# Wronskian and Hankel expansion: the assumption of a real wavenumber

## Statement

Let $J_\nu$ and $Y_\nu$ be the Bessel functions of real order $\nu\ge0$, and let $H^{(1,2)}_\nu=J_\nu\pm iY_\nu$. All four solve

$$z^2w''+zw'+(z^2-\nu^2)\,w=0. \tag{1}$$

Principal branches are used, with $0\le\arg z<\pi/2$. A prime denotes the derivative with respect to the argument, a star the complex conjugate, and $W[v,w]=vw'-v'w$. The Wronskians are

$$W[J_\nu,Y_\nu]=\frac{2}{\pi z},\qquad W[H^{(1)}_\nu,H^{(2)}_\nu]=-\frac{4i}{\pi z}. \tag{2}$$

For $|z|\to\infty$ at fixed $\nu$, Hankel's expansion is

$$H^{(1)}_\nu(z)=\sqrt{\frac{2}{\pi z}}\;e^{i(z-\nu\pi/2-\pi/4)}\,S(z),\qquad S(z)=1+\frac{ia}{z}-\frac{a(a-1)}{2z^2}+O(z^{-3}), \tag{3}$$

where $a=(4\nu^2-1)/8$.

With time dependence $e^{-i\omega t}$ and integer $\nu$, an outgoing cylindrical wave is $\psi=u(r)e^{i\nu\varphi}$ with $u(r)=H^{(1)}_\nu(kr)$. It solves the two-dimensional Helmholtz equation $(\nabla^2+k^2)\psi=0$ for $r>0$. Write $k=\beta+i\alpha$ with $\beta>0$ and $\alpha\ge0$, and define the real quantities $R$ and $\Phi$ by

$$Q(r)=2\pi r\,u^*u'=R+i\Phi. \tag{4}$$

Then $\Phi$ is the flux of the current $\mathrm{Im}(\psi^*\nabla\psi)$ through a circle of radius $r$, and $R=\pi r\,d|u|^2/dr$.

**Conserved flux.** If $k$ is real, then at every radius and for every order

$$\Phi=4. \tag{5}$$

The assumption examined here is $\alpha=0$, the absence of absorption. Equations (2) and (3) do not need it, but (5) does.

**First correction at fixed radius.** Put $\eta=\alpha/\beta$ and $x=\beta r$. For $\eta\to0$ at fixed $x$,

$$\Phi=4\left[1-\eta\,G(x)\right]+O(\eta^2),\qquad G(x)=\frac{\pi}{2}\left[x^2|H'|^2+(x^2-\nu^2)|H|^2\right], \tag{6}$$

where $H$ stands for $H^{(1)}_\nu(x)$.

**First correction at large radius.** For $r\to\infty$ at fixed complex $k$,

$$\Phi=\frac{4\beta}{|k|}\,e^{-2\alpha r}\left[1+\frac{\ell_1}{r}+O(r^{-2})\right],\qquad \ell_1=\frac{(4\nu^2-1)\,\alpha}{4|k|^2}. \tag{7}$$

**Power of a surface plasmon.** Let $\psi$ describe the bound mode of a flat interface between a metal and a lossless dielectric, both local, isotropic, nonmagnetic half-spaces. The power crossing a cylinder of radius $r$ is

$$P=P_\infty\,e^{-2\alpha r}\left[1+\frac{\ell}{r}+O(r^{-2})\right],\qquad \ell=\ell_1+\ell_2,\qquad \ell_2=\frac{\tau}{2(\beta+\tau\alpha)}. \tag{8}$$

Here $P_\infty$ is a constant, and $\tau=\mathrm{Im}\,C/\mathrm{Re}\,C$ is fixed by the mode integral $C$ of (15), with the premise $\mathrm{Re}\,C>0$. Both lengths $\ell_1$ and $\ell_2$ vanish without absorption.

## Proof of the Wronskians and the expansion

For any two solutions of (1), the equation gives $(zW)'=0$, so $zW$ is a constant that can be evaluated as $z\to0$. For noninteger $\nu$ the leading terms $J_{\pm\nu}\simeq(z/2)^{\pm\nu}/\Gamma(1\pm\nu)$ and the reflection formula of the gamma function give

$$zW[J_\nu,J_{-\nu}]=-\frac{2\nu}{\Gamma(1+\nu)\Gamma(1-\nu)}=-\frac{2\sin\nu\pi}{\pi}.$$

Inserting $Y_\nu=(J_\nu\cos\nu\pi-J_{-\nu})/\sin\nu\pi$ yields the first part of (2), which extends to integer orders by continuity in $\nu$. The second part follows from $W[J_\nu+iY_\nu,J_\nu-iY_\nu]=-2i\,W[J_\nu,Y_\nu]$.

Hankel's integral representation, valid for $\nu>-1/2$ throughout the chosen sector, gives the factor $S$ of (3) as

$$S(z)=\frac{1}{\Gamma(\nu+\frac12)}\int_0^\infty e^{-t}\,t^{\nu-1/2}\left(1+\frac{it}{2z}\right)^{\nu-1/2}dt.$$

In this sector $\mathrm{Re}(it/2z)\ge0$, so the bracket has modulus at least 1. For $|z|\ge1$, the remainder of its binomial series after $N$ terms is therefore bounded by $|z|^{-N}$ times a polynomial in $t$, and it integrates to $O(z^{-N})$. The term of order $m$ integrates to

$$\binom{\nu-\frac12}{m}\frac{\Gamma(\nu+m+\frac12)}{\Gamma(\nu+\frac12)}\left(\frac{i}{2z}\right)^m.$$

For $m=1$ this is $ia/z$, and for $m=2$ it is $-(4\nu^2-1)(4\nu^2-9)/(128z^2)=-a(a-1)/(2z^2)$. This proves (3). The same estimate applies to the integral differentiated with respect to $z$, so the expansion may be differentiated term by term. No step so far has required a real $z$.

## Where the assumption enters

For real $\nu$, the functions $J_\nu$ and $Y_\nu$ are real on the positive axis. The Schwarz reflection principle then gives

$$\left[H^{(1)}_\nu(z)\right]^*=H^{(2)}_\nu(z^*).$$

With $z=kr$, the flux defined in (4) becomes

$$\Phi=\frac{\pi}{i}\left[z\,H^{(2)}_\nu(z^*)\,H^{(1)\prime}_\nu(z)-z^*H^{(1)}_\nu(z)\,H^{(2)\prime}_\nu(z^*)\right]. \tag{9}$$

The assumption enters at this point. If $z^*=z$, both functions have the same argument and the bracket equals $-zW[H^{(1)}_\nu,H^{(2)}_\nu]=4i/\pi$, which proves (5). If $\alpha>0$, the two functions are evaluated at different points and the bracket is no longer a Wronskian.

The conservation law is then replaced by a balance. By (1), $(ru')'=(\nu^2/r-k^2r)u$, so that

$$\frac{dQ}{dr}=2\pi r\left[|u'|^2+\left(\frac{\nu^2}{r^2}-k^2\right)|u|^2\right].$$

Since $\mathrm{Im}\,k^2=2\alpha\beta$, the imaginary part is

$$\frac{d\Phi}{dr}=-4\pi\alpha\beta\,r\,|u|^2. \tag{10}$$

The zeros of the analytic function $u$ are isolated, so $\Phi$ decreases strictly when $\alpha>0$. A real wavenumber is thus necessary as well as sufficient for a conserved flux.

## Derivation of the corrections

### Weak absorption at fixed radius

Set $z=x(1+i\eta)$ and expand about $x$. Equation (1) in the form $x(xH')'=-(x^2-\nu^2)H$ gives

$$u^*=H^*-i\eta\,xH'^*+O(\eta^2),\qquad ru'=xH'-i\eta\,(x^2-\nu^2)H+O(\eta^2).$$

The imaginary part of the product is

$$\mathrm{Im}(u^*ru')=x\,\mathrm{Im}(H^*H')-\eta\left[x^2|H'|^2+(x^2-\nu^2)|H|^2\right]+O(\eta^2).$$

The first term equals $2/\pi$ by (5). Multiplication by $2\pi$ proves (6), with no condition that $x$ be large.

### Large radius at fixed absorption

The logarithm of the series in (3) is

$$\ln S=\frac{ia}{z}+\frac{a}{2z^2}+O(z^{-3}),$$

because the second-order coefficient is $-a(a-1)/2+a^2/2=a/2$. Taking the modulus of (3) and its logarithmic derivative gives

$$2\pi r|u|^2=\frac{4}{|k|}\exp\left[-2\alpha r+\frac{2a\alpha}{|k|^2r}+\frac{a(\beta^2-\alpha^2)}{|k|^4r^2}+O(r^{-3})\right], \tag{11}$$

$$\frac{u'}{u}=ik-\frac{1}{2r}-\frac{ia}{kr^2}+O(r^{-3}). \tag{12}$$

The product of (11) and (12) is $Q$. The imaginary part of (12), which is the radial phase gradient, equals $\beta\,[1-a/(|k|r)^2]+O(r^{-3})$ and has no term in $1/r$. The $1/r$ term of the flux therefore comes from (11), with coefficient $2a\alpha/|k|^2=\ell_1$. This proves (7).

For real $k$ the term $ia/z$ in $\ln S$ is a pure phase and drops out of (11). At the next order the intensity gains a factor $1+a/x^2$ and the phase gradient a factor $1-a/x^2$, and the two changes cancel as (5) requires. For complex $k$ the term $ia/z$ acquires the real part $a\alpha/(|k|^2r)$, so that it changes the amplitude and hence the flux.

Inserting (11) and (12) with real $k$ into the definition of $G$ gives

$$G(x)=2x-\frac{2a}{x}+O(x^{-2}).$$

Thus (6) and (7) agree in their common range. The term $2x$ is the first order of the exponential, and $-2a/x$ reproduces $\ell_1/r$.

## From the scalar flux to the plasmon power

Use right-handed cylindrical coordinates $(r,\varphi,s)$ and SI units. The dielectric fills $s>0$ and has real relative permittivity $\varepsilon_d>0$. The metal fills $s<0$ and has $\varepsilon_m=\varepsilon_1+i\varepsilon_2$, with $\varepsilon_1<-\varepsilon_d$ and $\varepsilon_2\ge0$. Put $k_0=\omega/c$.

The transverse magnetic bound mode of amplitude $A$ has the fields

$$\boldsymbol{\mathcal H}=A\,\nabla\times(f\psi\,\mathbf e_s),\qquad \boldsymbol{\mathcal E}=\frac{iA}{\omega\varepsilon_0\varepsilon}\left(f'\,\nabla\psi+k^2f\psi\,\mathbf e_s\right), \tag{13}$$

where $\varepsilon$ is the local relative permittivity and the second expression follows from Ampère's law. The profile is $f(s)=e^{-\kappa_ds}$ in the dielectric and $f(s)=e^{\kappa_ms}$ in the metal, with $\mathrm{Re}\,\kappa_{d,m}>0$. The wave equation requires $\kappa_{d,m}^2=k^2-\varepsilon_{d,m}k_0^2$.

The tangential fields are continuous when $f$ and $f'/\varepsilon$ are continuous. Hence $\kappa_d/\varepsilon_d+\kappa_m/\varepsilon_m=0$, and

$$k^2=k_0^2\,\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d},\qquad \mathrm{Im}\,k^2=\frac{k_0^2\,\varepsilon_d^2\,\varepsilon_2}{|\varepsilon_m+\varepsilon_d|^2}. \tag{14}$$

The assumption of a real wavenumber is therefore the assumption $\varepsilon_2=0$.

Since $\mathcal H_s=0$, the time-averaged radial Poynting vector is $-\frac12\mathrm{Re}(\mathcal E_s\mathcal H_\varphi^*)$, with $\mathcal H_\varphi=-Af\,\partial_r\psi$. Integration over $\varphi$ and $s$ gives $P=|A|^2\,\mathrm{Re}(iCQ^*)/(2\omega\varepsilon_0)$, where

$$C=k^2\int_{-\infty}^{\infty}\frac{|f|^2}{\varepsilon}\,ds=\frac{k^2}{2}\left(\frac{1}{\varepsilon_d\,\mathrm{Re}\,\kappa_d}+\frac{1}{\varepsilon_m\,\mathrm{Re}\,\kappa_m}\right). \tag{15}$$

With $iQ^*=\Phi+iR$ this becomes

$$P=\frac{|A|^2\,\mathrm{Re}\,C}{2\omega\varepsilon_0}\,(\Phi-\tau R). \tag{16}$$

To find the sign of $\tau$, multiply $(f'/\varepsilon)'=(k^2/\varepsilon-k_0^2)f$ by $f^*$ and integrate by parts. The interface terms cancel by continuity, leaving $C=k_0^2\int|f|^2ds-\int|f'|^2\varepsilon^{-1}ds$. Therefore

$$\mathrm{Im}\,C=\frac{\varepsilon_2\,|\kappa_m|^2}{2|\varepsilon_m|^2\,\mathrm{Re}\,\kappa_m}\ge0.$$

For $\varepsilon_2=0$ the ratio $\tau$ vanishes, and (5) makes $P$ independent of $r$. For $\varepsilon_2>0$ it is positive and, like $\alpha$, of first order in $\varepsilon_2$. The term $\tau R$ thus belongs to the first correction.

By (12),

$$\Phi-\tau R=2\pi r|u|^2\left[\beta+\tau\alpha+\frac{\tau}{2r}+O(r^{-2})\right].$$

Inserting (11) proves (8), with $P_\infty=2|A|^2(\beta+\tau\alpha)\,\mathrm{Re}\,C/(\omega\varepsilon_0|k|)$. In terms of the propagation length $L=1/(2\alpha)$, the local decay rate is

$$-\frac{d\ln P}{dr}=\frac1L\left[1+\frac{\ell L}{r^2}+O(r^{-3})\right]. \tag{17}$$

## Size for a plasmon launched from a hole

Consider a model wiring-metal film under an oxide, with both layers treated as half-spaces. A hole of assumed radius 100 nm is driven at a vacuum wavelength of 800 nm. Outside the hole, the wave under study is the outgoing bound mode (13), taken with $\nu=1$. The hole fixes $A$, which cancels from every ratio below.

The assumed permittivities are $\varepsilon_d$ = 2, $\varepsilon_1$ = −20 and $\varepsilon_2$ = 2. All the following numbers belong to this model. Equations (7), (8), (14) and (15) give $\mathrm{Re}\,C>0$ and these values:

| Quantity | Value |
|---|---|
| $\beta/k_0$ | 1.49 |
| $\eta=\alpha/\beta$ | 0.00549 |
| $\tau$ | 0.00999 |
| $L$ | 7780 nm |
| $\ell_1$ | 0.352 nm |
| $\ell_2$ | 0.427 nm |
| $\ell$ | 0.779 nm |

At $r$ = 500 nm, the first-order formula (6) puts the scalar flux 6.36 % below the lossless value 4. Evaluating (9) without expansion gives a deficit of 6.16 %. At the same radius the first Hankel term has modulus $a/(|k|r)$ = 6.41 %. Its contribution to the flux is smaller by the factor $2\alpha/|k|$ and amounts to $\ell_1/r$ = 0.0704 %.

For the power, separate the exponential from the remaining correction by defining

$$\Delta(r)=\frac{P(r)\,e^{2\alpha r}}{P_\infty}-1.$$

Without absorption both $1-e^{-2\alpha r}$ and $\Delta$ are zero. The next table compares $\Delta$, computed from (16) with the unexpanded Hankel function, with the first correction $\ell/r$.

| $r$ (nm) | $\beta r$ | $1-e^{-2\alpha r}$ (%) | $\Delta$ (%) | $\ell/r$ (%) |
|---|---|---|---|---|
| 250 | 2.93 | 3.16 | 0.328 | 0.312 |
| 500 | 5.85 | 6.23 | 0.158 | 0.156 |
| 1000 | 11.7 | 12.1 | 0.0782 | 0.0779 |
| 3000 | 35.1 | 32.0 | 0.0260 | 0.0260 |
| 10000 | 117 | 72.4 | 0.00779 | 0.00779 |

At every tabulated radius the exponential loss is the larger effect. In the rows from 500 nm outward, $\ell/r$ reproduces $\Delta$ to within 2 % of its value.

The unexpanded power correction $\Delta$ is compared below with $\ell/r$, and its counterpart for the scalar flux, $\Phi|k|e^{2\alpha r}/(4\beta)-1$, with $\ell_1/r$, for $\nu=1$ and the same wavelength and permittivities. Near the rim of the hole, at $r$ = 100 nm, the first-order terms underestimate the correction to the power and overestimate the correction to the flux. Farther out both curves approach their $1/r$ forms, which differ by the contribution $\ell_2/r$.

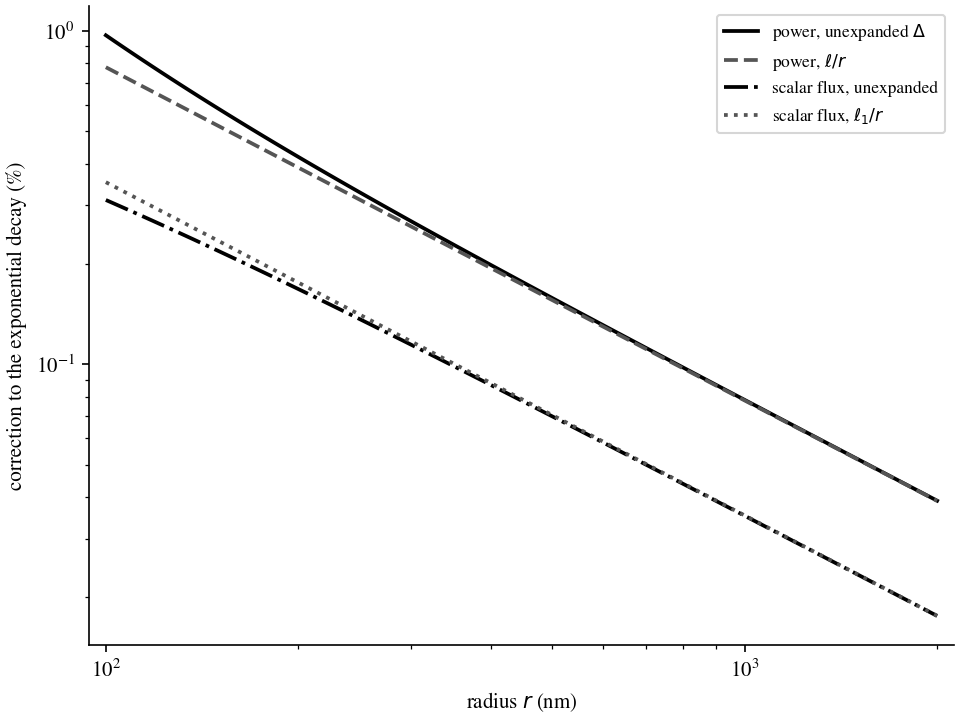

Of the power crossing $r$ = 500 nm, the fraction 0.2943 reaches $r$ = 10000 nm. The exponential alone gives 0.2948, and the lossless result gives 1. By (17), the local decay rate at $r$ = 1000 nm exceeds $1/L$ by 0.606 % to leading order.

In this model $\ell_2$ is larger than $\ell_1$, so the scalar flux (7) accounts for less than half of the $1/r$ correction to the power. For the axially symmetric wave, $\nu=0$, the length $\ell_2$ is unchanged while $\ell_1$ = −0.117 nm, giving $\ell$ = 0.310 nm. For that wave the $1/r$ correction is negative in the scalar flux and positive in the power.